**Several donor species in one crystal: silicon with phosphorus and bismuth**

**1. Premises and conventions**

I want the electron concentration n of an uncompensated n-type semiconductor that holds M donor species, and the slope of its Arrhenius plot in freeze-out. I start from these premises.

(a) The crystal is uniform and in thermal equilibrium at temperature T. I write β = 1/(k_B T), and μ for the Fermi level.

(b) Species i = 1, …, M has concentration N_i > 0. There are no acceptors.

(c) Each donor is either ionised, with charge +e, or neutral, with one bound electron. The donors are independent of one another. The bound level lies an energy E_i > 0 below the conduction band edge E_c, and excited bound states are left out. The weight g_i is the number of neutral states divided by the number of ionised states. E_i and g_i do not depend on T.

(d) The conduction band is parabolic, with a density-of-states mass m_c that includes all valleys and does not depend on T. The electron gas is nondegenerate, exp[β(μ − E_c)] ≪ 1.

(e) The hole concentration p is left out of the charge balance, which requires p ≪ n.

The same derivation serves several acceptor species in a p-type crystal, if electrons and holes, and the two band edges, exchange their roles.

**2. Electrons in the band**

With ε the energy above E_c, the density of states per volume, spin included, is

D(ε) = 4π (2m_c)^(3/2) ε^(1/2) / h³.

By premise (d) I replace the Fermi function by exp[β(μ − E_c − ε)]. The integral needed is ∫₀^∞ ε^(1/2) exp(−βε) dε = (√π/2) β^(−3/2), so that

n = N_c exp[β(μ − E_c)], N_c = 2 (2π m_c k_B T/h²)^(3/2). (1)

Thus N_c is proportional to T^(3/2).

**3. The ionised fraction of one species**

A donor exchanges electrons with a reservoir at μ. I give the ionised state the grand canonical weight 1. The neutral states together then have the weight g_i exp[β(μ − E_c + E_i)], because the bound electron has the energy E_c − E_i. The ionised fraction is therefore

f_i = 1 / {1 + g_i exp[β(μ − E_c + E_i)]}.

From (1), exp[β(μ − E_c)] = n/N_c. I define a concentration for each species,

n₁ᵢ = (N_c/g_i) exp(−βE_i), (2)

and get

f_i = 1/(1 + n/n₁ᵢ) = n₁ᵢ/(n + n₁ᵢ). (3)

So n₁ᵢ is the electron concentration at which half of species i is ionised. It depends on temperature but not on any of the doping concentrations.

**4. Charge balance as a polynomial**

Neutrality under premises (b) and (e) says that n equals the total concentration of ionised donors:

n = Σ N_i n₁ᵢ/(n + n₁ᵢ). (4)

The species are coupled through the common n. I bring everything to one side and define

F(x) = x − Σ N_i n₁ᵢ/(x + n₁ᵢ).

Multiplication by the product of all denominators gives

P(x) = x Π_i (x + n₁ᵢ) − Σ_i N_i n₁ᵢ Π_{j≠i} (x + n₁ⱼ). (5)

The first term has degree M + 1 and leading coefficient 1. The terms of the sum have degree M − 1. Hence P has degree M + 1.

For M = 2 the equation P(n) = 0 is the cubic

n³ + (n₁₁ + n₁₂) n² + (n₁₁n₁₂ − N₁n₁₁ − N₂n₁₂) n − n₁₁n₁₂(N₁ + N₂) = 0. (6)

**5. Where the roots lie**

First I take all n₁ᵢ to be different, and number the species so that n₁₁ < n₁₂ < … < n₁M.

Multiplying by the denominators adds no root. At x = −n₁ᵢ all terms of (5) vanish except one, which leaves

P(−n₁ᵢ) = −N_i n₁ᵢ Π_{j≠i} (n₁ⱼ − n₁ᵢ) ≠ 0.

The roots of P are therefore the zeros of F. Between its poles F is strictly increasing, because

F′(x) = 1 + Σ N_i n₁ᵢ/(x + n₁ᵢ)² > 0.

The M poles −n₁ᵢ cut the real axis into M + 1 open intervals. Just to the right of a pole F tends to −∞, and just to the left of it F tends to +∞. At the far ends F behaves as x. So on each interval F rises continuously from −∞ to +∞ and has one zero there.

I count the zeros by interval:

• below −n₁M: one zero, which is negative;
• between neighbouring poles: M − 1 zeros, all negative;
• above −n₁₁: one zero, which is positive because F(0) = −Σ N_i < 0 and F increases.

This makes M + 1 zeros, equal to the degree of P. All roots are thus real and simple. One is positive, and the M negative ones interlace with the poles:

x_M < −n₁M < x_{M−1} < −n₁,M−1 < … < −n₁₂ < x₁ < −n₁₁ < 0 < n, (7)

where for M = 2 the middle part reads −n₁₂ < x₁ < −n₁₁, and for every M the interval between −n₁₁ and 0 is empty of roots. A concentration cannot be negative, so the positive root is the physical solution, and through (1) it fixes μ.

If k species share one value n₁ᵢ = a, their terms in (4) add up to the term of a single species with the summed concentration. The argument above then holds for the reduced set. In the unreduced P the factor (x + a) survives k − 1 times, so −a is a root of multiplicity k − 1. With multiplicity counted, there are still one positive and M negative roots.

**6. Freeze-out: the concentration**

I define

S = Σ N_i n₁ᵢ, (8)

and let n₁max be the largest of the n₁ᵢ. Multiplying (4) by n gives

n² = Σ N_i n₁ᵢ · n/(n + n₁ᵢ). (9)

Each factor n/(n + n₁ᵢ) is less than 1, so n < √S. Each factor is also at least n/(n + n₁max), so

n (n + n₁max) ≥ S.

I complete the square: (n + n₁max/2)² ≥ S + n₁max²/4 > S. Together the two bounds read

√S − n₁max/2 < n < √S. (10)

With δ = n₁max/√S this is 1 − δ/2 < n/√S < 1. Freeze-out of all species means δ ≪ 1, and there

n ≃ √S = √(Σ N_i n₁ᵢ). (11)

The squares of the concentrations that each species would give alone in this limit add up, not the concentrations themselves.

Cooling leads into this regime. S is at least as large as the term of the species that has n₁max, so δ ≤ √(n₁max/N_min), where N_min is the smallest of the N_i. By (2) every n₁ᵢ tends to zero as T → 0, and δ does so too.

**7. Freeze-out: the activation energy**

An approximation to n does not by itself supply an approximation to its derivative. I therefore differentiate (4) first and take the limit afterwards. Let

A = −d ln n/dβ.

Because F′(n) > 0, the implicit function theorem makes n a differentiable function of β. From (2), with N_c proportional to β^(−3/2),

−d ln n₁ᵢ/dβ = E_i + (3/2) k_B T.

Applying −d/dβ to one term of (4) gives

−d/dβ [N_i n₁ᵢ/(n + n₁ᵢ)] = c_i [E_i + (3/2) k_B T − A],

c_i = N_i n n₁ᵢ/(n + n₁ᵢ)² = N_i f_i (1 − f_i).

The left side of (4) gives nA. I sum over the species and solve for A:

A = Σ c_i [E_i + (3/2) k_B T] / (n + Σ c_i). (12)

This holds at any temperature at which the premises hold, in freeze-out or not.

Now the limit. I introduce normalised weights

w_i = N_i n₁ᵢ/S, Σ w_i = 1, ⟨E⟩ = Σ w_i E_i. (13)

From the definition of c_i,

c_i/(n w_i) = S/(n + n₁ᵢ)².

By (10), n + n₁ᵢ lies between √S (1 − δ/2) and √S (1 + δ). For δ → 0 the ratio therefore tends to 1 for each species, c_i tends to n w_i, and Σ c_i tends to n. Equation (12) becomes

A → ½⟨E⟩ + (3/4) k_B T. (14)

The second term comes from the factor √N_c, which is proportional to T^(3/4). I remove it by plotting ln(n T^(−3/4)) against β. The negative slope of that plot is

E_act = A − (3/4) k_B T → ½⟨E⟩. (15)

The activation energy in freeze-out is half the mean of the ionisation energies, weighted by N_i n₁ᵢ. The factor ½ comes from the square root in (11).

**8. How the weights move with temperature**

The common factor N_c cancels in w_i, which leaves w_i proportional to (N_i/g_i) exp(−βE_i). Differentiating the mean gives

d⟨E⟩/dβ = −(⟨E²⟩ − ⟨E⟩²) ≤ 0. (16)

The right side is minus a variance. If at least two of the E_i differ, ⟨E⟩ falls on cooling, and the freeze-out line of the Arrhenius plot is curved. As T → 0, ⟨E⟩ tends to the smallest E_i.

For two species with E₂ > E₁ the weights have the ratio

w₂/w₁ = (N₂g₁/N₁g₂) exp[−β(E₂ − E₁)].

If N₂/g₂ > N₁/g₁, they are equal at

T_x = (E₂ − E₁) / [k_B ln(N₂g₁/N₁g₂)]. (17)

Below T_x the shallower species has the larger weight, and above T_x the deeper one has it.

**9. Illustration: silicon with phosphorus and bismuth**

I take a model of silicon at T = 40 K with N_P = 10¹⁴ cm⁻³ of phosphorus and N_Bi = 10¹⁷ cm⁻³ of bismuth, both as donors. The parameters of the model are assumed: ionisation energies E_P = 45 meV and E_Bi = 70 meV, weights g_P = 2 and g_Bi = 2, and a conduction-band mass m_c = 1.1 m_e, with m_e the free electron mass. The results below are those of this model.

Step 1, the species concentrations. Equation (1) gives N_c = 1.41 × 10¹⁸ cm⁻³, and (2) gives

n₁(P) = 1.51 × 10¹² cm⁻³,
n₁(Bi) = 1.07 × 10⁹ cm⁻³.

Step 2, the roots of the cubic (6):

x₂ = −1.65 × 10¹³ cm⁻³,
x₁ = −6.24 × 10¹¹ cm⁻³,
n = 1.563 × 10¹³ cm⁻³.

The order is x₂ < −n₁(P) < x₁ < −n₁(Bi) < 0 < n, as (7) demands.

Step 3, the sources of the electrons. By (3) the ionised fractions are 0.0880 for phosphorus and 6.83 × 10⁻⁵ for bismuth. Phosphorus supplies 8.80 × 10¹² cm⁻³ and bismuth 6.83 × 10¹² cm⁻³, and the sum is n.

Step 4, the freeze-out formula. Equation (11) gives √S = 1.605 × 10¹³ cm⁻³. It exceeds the positive root by 2.7 percent of n. The lower bound in (10) is 1.529 × 10¹³ cm⁻³, and n lies between the two.

Step 5, the activation energy. The weights are w_P = 0.585 and w_Bi = 0.415. The weighted mean is ⟨E⟩ = 55.4 meV, so that (15) gives

E_act ≃ ½⟨E⟩ = 27.7 meV.

The full expression (12), less (3/4) k_B T, gives 27.5 meV. The two weights are equal at T_x = 42.0 K by (17). The chosen temperature lies below T_x, in agreement with w_P > w_Bi.

How does the activation energy pass from the phosphorus value to the bismuth value as the crystal warms? The figure shows the full expression (12), less (3/4) k_B T, and the freeze-out result ½⟨E⟩ against temperature, with N_P = 10¹⁴ cm⁻³, N_Bi = 10¹⁷ cm⁻³ and the other parameters of the model held fixed. Over the plotted range the two curves nearly coincide and rise from close to E_P/2 towards E_Bi/2, and ½⟨E⟩ is halfway between these values at T_x.

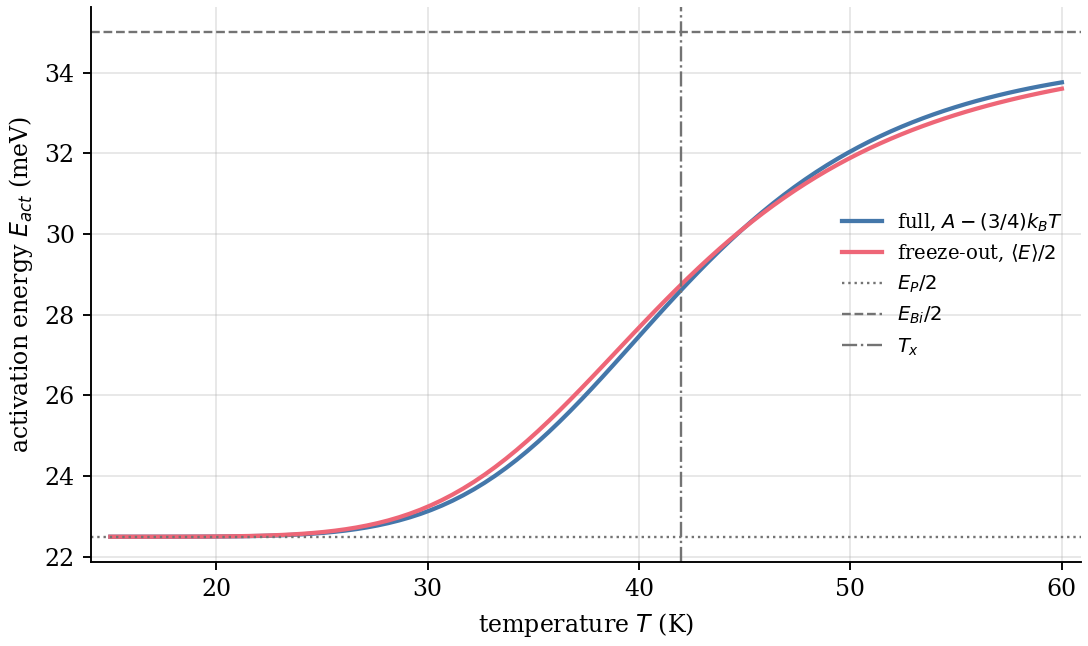

Step 6, the premises. The ratio n/N_c = exp[β(μ − E_c)] is 1.1 × 10⁻⁵. The Fermi function is the Boltzmann factor divided by one plus that factor, and in the band the factor is at most n/N_c, so premise (d) is met.

For the holes I use the band gap of silicon, E_g = 1.12 eV, a compiled value for 300 K listed by Dahvyd Wing (2021). I assume that the model keeps this gap at the lower temperature, and I assume a valence-band mass m_v = 1 m_e. With N_v formed from m_v as N_c is from m_c, Boltzmann statistics in both bands give np = N_c N_v exp(−βE_g). The ratio p/n is then 5.4 × 10⁻¹³², and premise (e) is met.

In this model, then, phosphorus and bismuth together give n = 1.56 × 10¹³ cm⁻³ at 40 K, with a freeze-out activation energy of 27.7 meV. This lies between E_P/2 = 22.5 meV and E_Bi/2 = 35.0 meV, the values for either species alone.